# Does it cost less to put two electrons in different orbitals?

Most of us carry a rule from first-year chemistry: two electrons repel less once they stop sharing an orbital. Let's test it on one spin singlet.

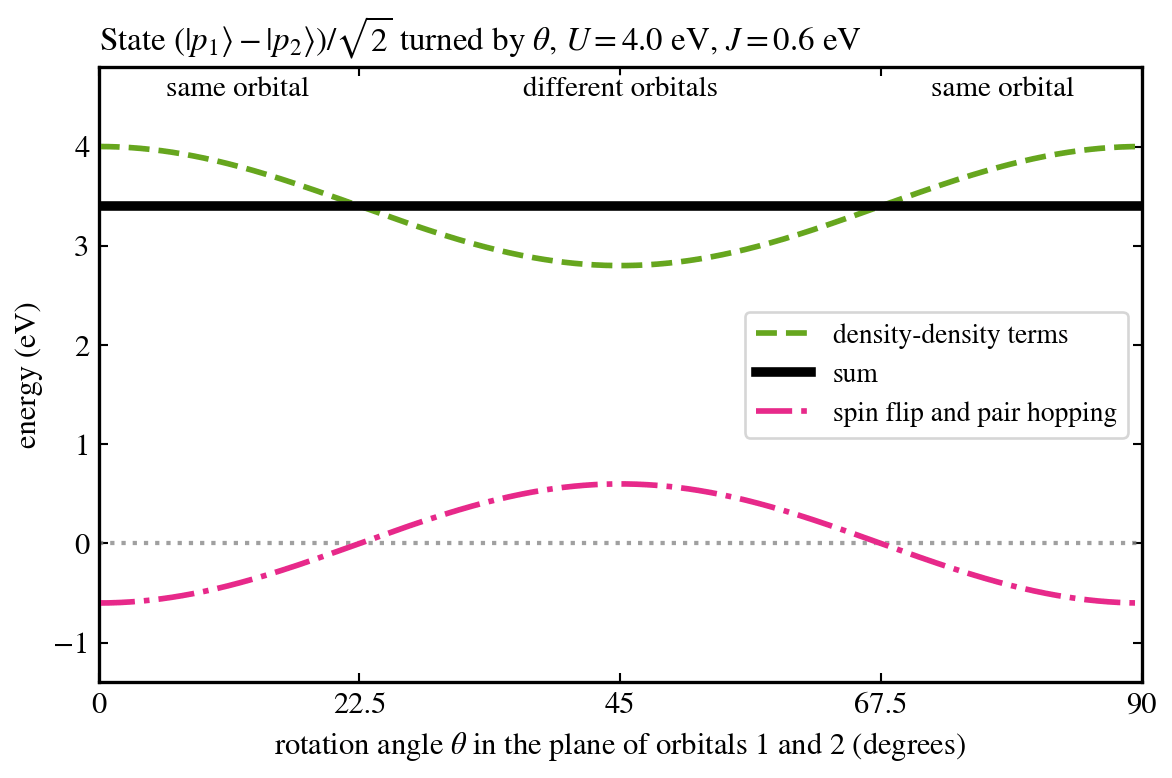

The model is an atom with three degenerate orbitals and a rotationally invariant Kanamori interaction. Its parameters are $U$, the repulsion within one orbital, and $J$, the exchange coupling. At the left edge, the state is a superposition: both electrons in orbital 1, minus both in orbital 2. Moving right, I turn this state in the plane of the two orbitals. By the middle, the electrons always occupy different orbitals.

Start with the green dashed curve. It counts only who sits where, and it behaves as the rule says: from the left edge to the middle it falls by 1.2 eV.

Now follow the magenta curve over the same stretch, and measure its climb. Compare that with the green drop, and you know why the black line has the shape it has. For this singlet, separating the electrons into different orbitals gains nothing.

Where does the magenta climb come from? At the left edge, only pair hopping acts. It moves both electrons together between the orbitals, and the minus sign in the superposition makes its contribution negative. In the middle, only spin flip acts, exchanging the two spins, and for a singlet that costs energy.

The reason for the exact cancellation is geometric. Turning the state changes neither its shape nor the distances between the electrons. It changes only how we describe the pair with our fixed orbitals. "Same orbital" and "different orbitals" are, here, two descriptions of one pair seen from different axes.

So what happens if you drop the magenta terms to simplify a calculation? The green curve is what remains, and the atom acquires preferred directions that it doesn't have. Look at 22.5°, where green meets black. Is the simplified model right there, at least? Only on average. The state is an equal mixture of the two occupation types, which the green terms place at 4.0 and 2.8 eV. With those terms alone, it isn't even a stationary state.

What, then, does lower the energy? Keep the electrons in different orbitals, but combine them into a spin triplet. In this model the triplet lies at 2.2 eV. Read the height of the black line and subtract: you should find $2J$, with $J = 0.6$ eV. Both states in that comparison have the electrons in different orbitals, so the gain can't come from separating them. It comes from exchange: the triplet's orbital part changes sign when the electrons are swapped, and the singlet's does not.